# Radiative collapse of a bound muon into an empty negative-energy continuum

## Setting and claim

My model of muonic hydrogen is a point Dirac particle of assumed mass $m=$ 207 $m_e$, bound in the 1s state of a fixed point charge $Ze$. I keep $Z$ general in the derivations and set $Z=1$ in the numbers. The negative-energy continuum is taken to be empty, so the particle may radiate its way into it.

I use $\hbar=c=m=1$, with $\alpha=e^2/4\pi$, and restore units at the end. A final state has energy $-E$ with $E>1$ and momentum $-\mathbf p$, where $p=\sqrt{E^2-1}$. With these labels $(E,\mathbf p)$ belong to the positive-energy antiparticle that the state describes when it is a hole. The result to be derived, at leading order in $Z\alpha$, is

$$\frac{d\Gamma}{dE}=\frac{2\alpha(Z\alpha)^5}{\pi}\,f(E),\qquad
f(E)=\frac{p}{(E+1)^2}\left[E^2+\frac{2E}{3}+\frac43-\frac{E+2}{p}\,\operatorname{arcosh}E\right].$$

**Kinematics.** The binding energy is of order $(Z\alpha)^2$, so the photon energy is $\omega=1+E$ at leading order. Its momentum is $\mathbf k=\omega\mathbf n$. The centre supplies the momentum $\boldsymbol\Delta=\mathbf k-\mathbf p$. With $x=\mathbf n\cdot\mathbf p/p$,

$$\Delta^2=\omega^2+p^2-2\omega px=2\omega(E-px)=\frac{2\omega}{g},\qquad g\equiv\frac1{E-px}.$$

Since $\omega>p$, $\Delta$ cannot vanish: a free particle at rest cannot make this transition. The first contribution needs one hard Coulomb exchange, with $V(\Delta)=-4\pi Z\alpha/\Delta^2$. The soft part of the 1s state enters through its value at the origin, $\phi_0^2=(Z\alpha)^3/\pi$.

I write $\sigma_b\equiv\boldsymbol\sigma\cdot\mathbf b$ for any vector $\mathbf b$, and $\mathbf a=\mathbf p/\omega$, so that $a^2=(E-1)/(E+1)$.

## Route A: perturbed Dirac states and the golden rule

**Amplitude.** With one-photon normalisation, the rate is

$$d\Gamma=2\pi\,\frac{4\pi\alpha}{2\omega}\,\overline{\sum}|M|^2\,\frac{\omega^2d\Omega_k}{(2\pi)^3}\,\frac{pE\,dE\,d\Omega_p}{(2\pi)^3},\qquad
M=\int\psi_f^\dagger\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\,e^{-i\mathbf k\cdot\mathbf r}\psi_i\,d^3r .$$

The bar denotes the average over the initial spin; final spins and photon polarisations are summed. I take $\boldsymbol\epsilon$ real.

Let $u=(\chi,0)$ be the rest spinor and $w$ the free spinor of energy $-E$ and momentum $-\mathbf p$. One Coulomb exchange gives the 1s state its component at momentum $\boldsymbol\Delta$:

$$\phi_0\,(1-\boldsymbol\alpha\cdot\boldsymbol\Delta-\beta)^{-1}V(\Delta)u
=\frac{4\pi Z\alpha\,\phi_0}{\Delta^4}\,(2+\boldsymbol\alpha\cdot\boldsymbol\Delta)u .$$

The exchange may instead act on the final state, after the photon has left. The intermediate momentum is then $-\mathbf k$, the energy is $-E$, and $E^2-1-k^2=-2\omega$. The propagator is

$$(-E-\beta+\boldsymbol\alpha\cdot\mathbf k)^{-1}=\frac{E-\beta+\boldsymbol\alpha\cdot\mathbf k}{2\omega}.$$

Because $\beta$ anticommutes with $\boldsymbol\alpha$ and $\beta u=u$, I may replace $E-\beta$ by $E+1=\omega$ when it acts on $\boldsymbol\alpha\cdot\boldsymbol\epsilon\,u$. The sum of both orderings is

$$M=\frac{4\pi Z\alpha\,\phi_0}{\Delta^2}\,w^\dagger\left[\boldsymbol\alpha\cdot\boldsymbol\epsilon\,\frac{2+\boldsymbol\alpha\cdot\boldsymbol\Delta}{\Delta^2}-\frac12(1+\boldsymbol\alpha\cdot\mathbf n)\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\right]u .$$

**Two-component reduction.** The free Dirac equation gives $w=\sqrt{\omega/2E}\,(\sigma_a\eta,\eta)$, with $\eta$ a unit two-spinor. Hence the matrix element of the bracket is $\sqrt{\omega/2E}\;\eta^\dagger T\chi$, where

$$T=\sigma_a\left[\frac{\sigma_\epsilon\sigma_\Delta}{\Delta^2}-\frac12\sigma_n\sigma_\epsilon\right]+\left(\frac2{\Delta^2}-\frac12\right)\sigma_\epsilon .$$

I insert $\boldsymbol\Delta=\omega(\mathbf n-\mathbf a)$, $\omega/\Delta^2=g/2$, $\sigma_\epsilon\sigma_n=-\sigma_n\sigma_\epsilon$ and $\sigma_a\sigma_\epsilon\sigma_a=2(\mathbf a\cdot\boldsymbol\epsilon)\sigma_a-a^2\sigma_\epsilon$. The terms in $\sigma_\epsilon$ combine through $\omega a^2+2=\omega$, leaving

$$T=-\frac{g+1}2\,\sigma_a\sigma_n\sigma_\epsilon-g(\mathbf a\cdot\boldsymbol\epsilon)\sigma_a+\frac{g-1}2\,\sigma_\epsilon .$$

**Spin and polarisation sums.** For one polarisation,

$$\frac12\operatorname{tr}T^\dagger T=\frac{(g+1)^2a^2+(g-1)^2}4-\frac{g^2-1}2\,ax+(\mathbf a\cdot\boldsymbol\epsilon)^2\left[g-g^2(1-a^2)\right].$$

Now I sum over two polarisations. From $px=E-1/g$,

$$\sum_\epsilon(\mathbf a\cdot\boldsymbol\epsilon)^2=a^2(1-x^2)=\frac{2Eg-g^2-1}{\omega^2g^2}.$$

With $1+a^2=2E/\omega$ and $1-a^2=2/\omega$, the terms without $(\mathbf a\cdot\boldsymbol\epsilon)^2$ add up to

$$\frac{E(g^2+1)-2g-(g^2-1)(E-1/g)}\omega=\frac{2Eg-g^2-1}{\omega g}=\omega g\,a^2(1-x^2).$$

The complete sum therefore has a common factor:

$$S\equiv\sum_\epsilon\frac12\operatorname{tr}T^\dagger T=a^2(1-x^2)\left[(E+2)g-\frac{2g^2}\omega\right].$$

**Phase space.** The squared amplitude is

$$\overline{\sum}|M|^2=\frac{(4\pi Z\alpha)^2(Z\alpha)^3}{\pi}\,\frac{g^2}{4\omega^2}\,\frac{\omega}{2E}\,S .$$

The angular integrals give $8\pi^2\int dx$. All powers of $\omega$ outside $S$ cancel, and

$$\frac{d\Gamma}{dE}=\frac{\alpha(Z\alpha)^5}\pi\,p\int_{-1}^{1}g^2S\,dx .$$

Write $I_n=\int_{-1}^1g^n\,dx$ and $L=\operatorname{arcosh}E$. Elementary integration gives

$$I_1=\frac{2L}p,\qquad I_2=2,\qquad I_3=2E,\qquad I_4=\frac{8E^2-2}3 .$$

Then

$$\int_{-1}^{1}g^2S\,dx=\frac1{\omega^2}\left[(E+2)(2EI_2-I_3-I_1)-\frac2\omega(2EI_3-I_4-I_2)\right]$$

$$=\frac2{\omega^2}\left[(E+2)\left(E-\frac Lp\right)-\frac43(E-1)\right].$$

The last bracket expands to the one in $f(E)$, so the integral equals $2f/p$ and the claim follows.

## Route B: second-order chiral equation, helicity and crossing

Here I compute the annihilation of an antiparticle on the bound particle and then cross it into the collapse rate.

**Second-order equation.** Let $e$ now be the particle's signed charge, $P_0=i\partial_t$ and $\mathbf P=-i\nabla$. In chiral components the Dirac equation reads

$$(P_0-\sigma_P-U_R)\psi_R=\psi_L,\qquad(P_0+\sigma_P-U_L)\psi_L=\psi_R,$$

with $U_R=V-e\sigma_A$ and $U_L=V+e\sigma_A$. Eliminating $\psi_L$ gives $(K+W)\psi_R=0$, where $K=P_0^2-\mathbf P^2-1$ and

$$W=-(P_0+\sigma_P)U_R-U_L(P_0-\sigma_P)+U_LU_R .$$

The Dirac amplitude can be written with the same $W$. Let $f$ be the free final state, which obeys $(P_0+\sigma_P)f_L=f_R$. Integration by parts over space and time yields

$$\int\left(f_R^\dagger U_R\psi_R+f_L^\dagger U_L\psi_L\right)=-\int f_L^\dagger W\psi_R .$$

Thus the second-order transition operator is $W-WK^{-1}W$, taken between $f_L$ and the initial $\psi_R$, up to an overall sign.

**Vertices.** In Coulomb gauge $W$ contains no product of $V$ and $\mathbf A$. A Coulomb exchange acting on a state of energy $\varepsilon$ gives $-V(\Delta)(2\varepsilon+\sigma_\Delta)$. Emission of a photon from momentum $\mathbf l$ gives, after removal of the factor $e/\sqrt{2\omega}$,

$$2\boldsymbol\epsilon\cdot\mathbf l-\omega(1+\sigma_n)\sigma_\epsilon .$$

In this route $\boldsymbol\epsilon$ stands for the complex vector in the emitted wave. The intermediate values of $K$ are $-\Delta^2$ when the Coulomb exchange comes first and $-2\omega$ when the photon comes first. Apart from an overall sign, the amplitude operator is $(4\pi Z\alpha/\Delta^2)\,\tau$, with

$$\tau=\left[2\boldsymbol\epsilon\cdot\boldsymbol\Delta-\omega(1+\sigma_n)\sigma_\epsilon\right]\frac{2+\sigma_\Delta}{\Delta^2}+\frac12(2E-\sigma_\Delta)(1+\sigma_n)\sigma_\epsilon .$$

**One helicity suffices.** For one of the two circular polarisations $(1+\sigma_n)\sigma_\epsilon=0$. Then

$$\tau=\frac{2\,\boldsymbol\epsilon\cdot\boldsymbol\Delta\,(2+\sigma_\Delta)}{\Delta^2},\qquad |\boldsymbol\epsilon\cdot\boldsymbol\Delta|^2=|\boldsymbol\epsilon\cdot\mathbf p|^2=\frac{p^2(1-x^2)}2 .$$

Reflection in the plane of $\mathbf n$ and $\mathbf p$ leaves the momenta and the Coulomb centre unchanged and exchanges the helicities. Summed over spins, both helicities therefore contribute equally, and I double the simple one.

The initial chiral spinor is $\phi_0\chi/\sqrt2$, and the final ones satisfy $\sum f_Lf_L^\dagger=(E-\sigma_p)/2E$. The required trace is

$$\operatorname{tr}\left[(E-\sigma_p)(2+\sigma_\Delta)^2\right]=2\left[(4+\Delta^2)E-4\boldsymbol\Delta\cdot\mathbf p\right]=2\left[\frac{2\omega(E+2)}g-4\right].$$

Averaging over the initial spin and summing over the rest, I obtain

$$\overline{\sum}|M|^2=\frac{16\pi(Z\alpha)^5}{\Delta^4}\,\frac{p^2(1-x^2)}{2E\omega}\left[(E+2)g-\frac{2g^2}\omega\right].$$

**Annihilation cross-section.** In a filled sea with one hole, the bound particle falls into the hole through this same matrix element. Let $\sigma_1$ be the cross-section per K-shell particle, averaged over the antiparticle's spin. Its speed is $p/E$, so

$$\frac pE\,\sigma_1=\frac12\,2\pi\int\frac{\omega^2d\Omega_k}{(2\pi)^3}\,\frac{2\pi\alpha}\omega\,\overline{\sum}|M|^2 .$$

I evaluate the angular integral with rapidities: $E=\cosh\eta$, $p=\sinh\eta$ and $E-px=e^s$. Then $p^2(1-x^2)=2e^s(\cosh\eta-\cosh s)$, and

$$\sigma_1=\frac{2\pi\alpha(Z\alpha)^5}{p^2\omega^2}\int_{-\eta}^{\eta}(\cosh\eta-\cosh s)\left[(E+2)e^{-s}-\frac2\omega e^{-2s}\right]ds .$$

The even parts of the exponentials survive. The two integrals are

$$\int_{-\eta}^{\eta}(\cosh\eta-\cosh s)\cosh s\,ds=pE-\eta,\qquad
\int_{-\eta}^{\eta}(\cosh\eta-\cosh s)\cosh2s\,ds=\frac{2p^3}3 .$$

Since $p^2/\omega=E-1$,

$$\sigma_1=\frac{2\pi\alpha(Z\alpha)^5}{p^2\omega^2}\left[(E+2)(pE-\eta)-\frac43p(E-1)\right]=\frac{2\pi\alpha(Z\alpha)^5}{p^2}\,f(E).$$

In ordinary units this is multiplied by $(\hbar/mc)^2$. A K shell with two particles has cross-section $2\sigma_1$. At fixed $E$ the one-photon cross-section scales as $Z^5$.

**Crossing.** If the sea is empty, every negative-energy state is available. I sum the transition rate over both spins and all momenta:

$$\frac{d\Gamma}{dE}=2\,\frac{4\pi pE}{(2\pi)^3}\,\frac pE\,\sigma_1=\frac{p^2\sigma_1}{\pi^2}=\frac{2\alpha(Z\alpha)^5}\pi\,f(E).$$

This is the result of Route A.

## Rates for the muonic model

With units restored, and with $E$ still measured in $mc^2$, the rate into energies from $-mc^2$ down to $-E_{\max}mc^2$ is

$$\Gamma(E_{\max})=\frac{2\alpha(Z\alpha)^5}\pi\,\frac{mc^2}\hbar\int_1^{E_{\max}}f(E)\,dE .$$

For $E_{\max}=2$ the integral is 0.301, so $\Gamma=$ 0.192 $\alpha(Z\alpha)^5mc^2/\hbar$. The photon energies in this window run from $2mc^2$ to $3mc^2$, that is, from 212 to 317 MeV in the model.

At fixed $Z$ the mass enters through the factor $mc^2/\hbar$ alone. The rate for an electron bound to the same fixed charge is therefore multiplied by the mass ratio:

| Lowest final energy | Electron, $Z=1$ (s$^{-1}$) | Muonic model, $Z=1$ (s$^{-1}$) |
|---|---:|---:|
| $-2mc^2$ | 2.25 × 10⁷ | 4.65 × 10⁹ |
| $-3mc^2$ | 1.09 × 10⁸ | 2.25 × 10¹⁰ |
| $-4mc^2$ | 2.67 × 10⁸ | 5.52 × 10¹⁰ |

The first window by itself would give the muonic 1s state a mean life of 2.15 × 10⁻¹⁰ s. Deeper states shorten it, because $f$ is non-negative. At large $E$ the logarithm in $f$ is suppressed and $f/E\to1$, so

$$\Gamma(E_{\max})\sim\frac{\alpha(Z\alpha)^5}\pi\,\frac{mc^2}\hbar\,E_{\max}^2 .$$

The leading-order rate has no finite total when the continuum is empty. A filled sea removes these final states by the exclusion principle, and the collapse is blocked.

The missing finite total follows from the large-energy limit $f/E\to1$. The plot shows $f(E)$, which depends on neither $Z$ nor the mass, against $E-1$ on logarithmic axes, together with its limits $p^3/3$ at threshold and $E$ at high energy. The curve leaves the steep threshold law, bends over and approaches the line $E$ from below, so each deeper window adds more to the rate.

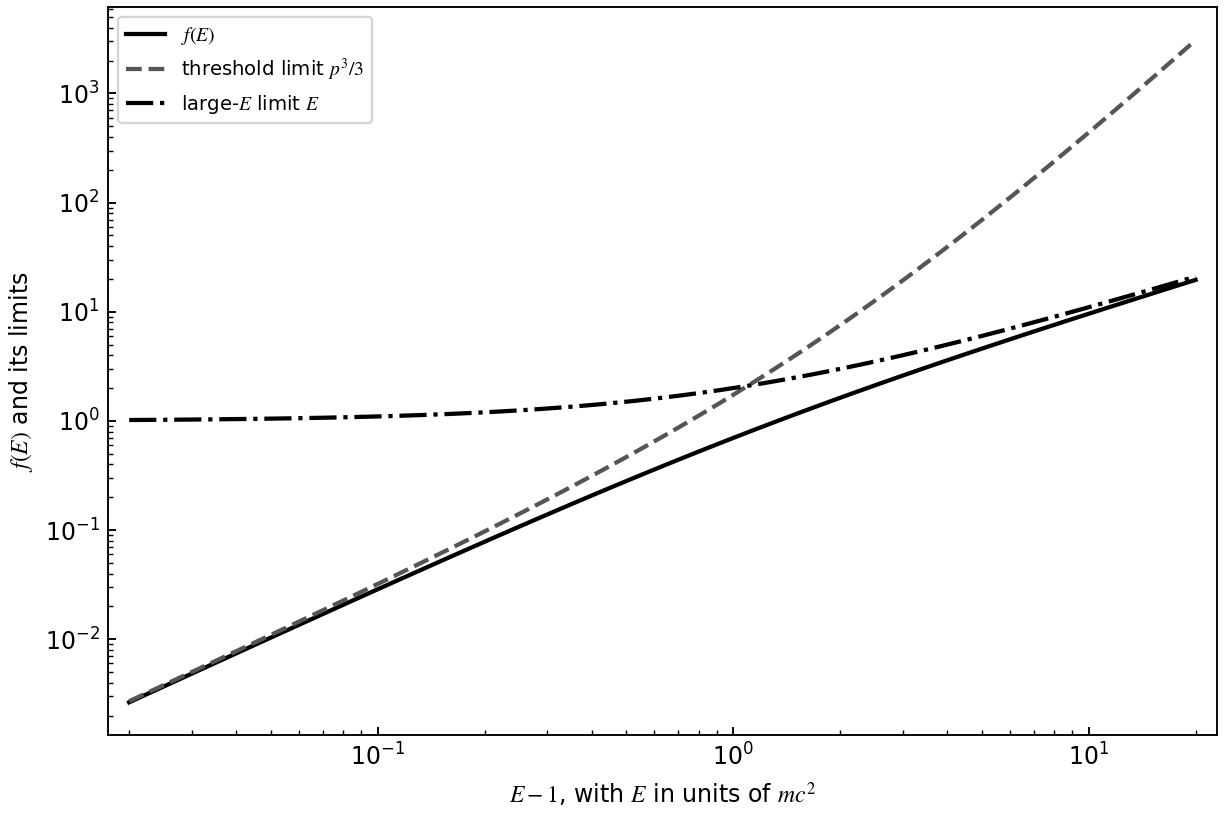

## What each route assumes

**Both routes** assume a fixed point charge, a point Dirac particle, one emitted photon and $Z\alpha\ll1$. They keep one hard Coulomb exchange and the leading term in $Z\alpha$ at fixed $E>1$. The window integral extends that term down to threshold, where $f\to p^3/3$. Since the premises are shared, the agreement of the routes checks the algebra and the counting of states, not these premises.

**Route A** assumes that the one-particle Dirac Hamiltonian governs transitions into an empty continuum. It uses the golden rule with Coulomb-corrected initial and final states. It needs no antiparticle interpretation.

**Route B** assumes the equivalent second-order equation for one chirality and the reflection symmetry of the spin-summed process. It also identifies a hole of energy $-E$ and momentum $-\mathbf p$ with an antiparticle of energy $E$ and momentum $\mathbf p$. That identification turns the annihilation cross-section into the collapse rate.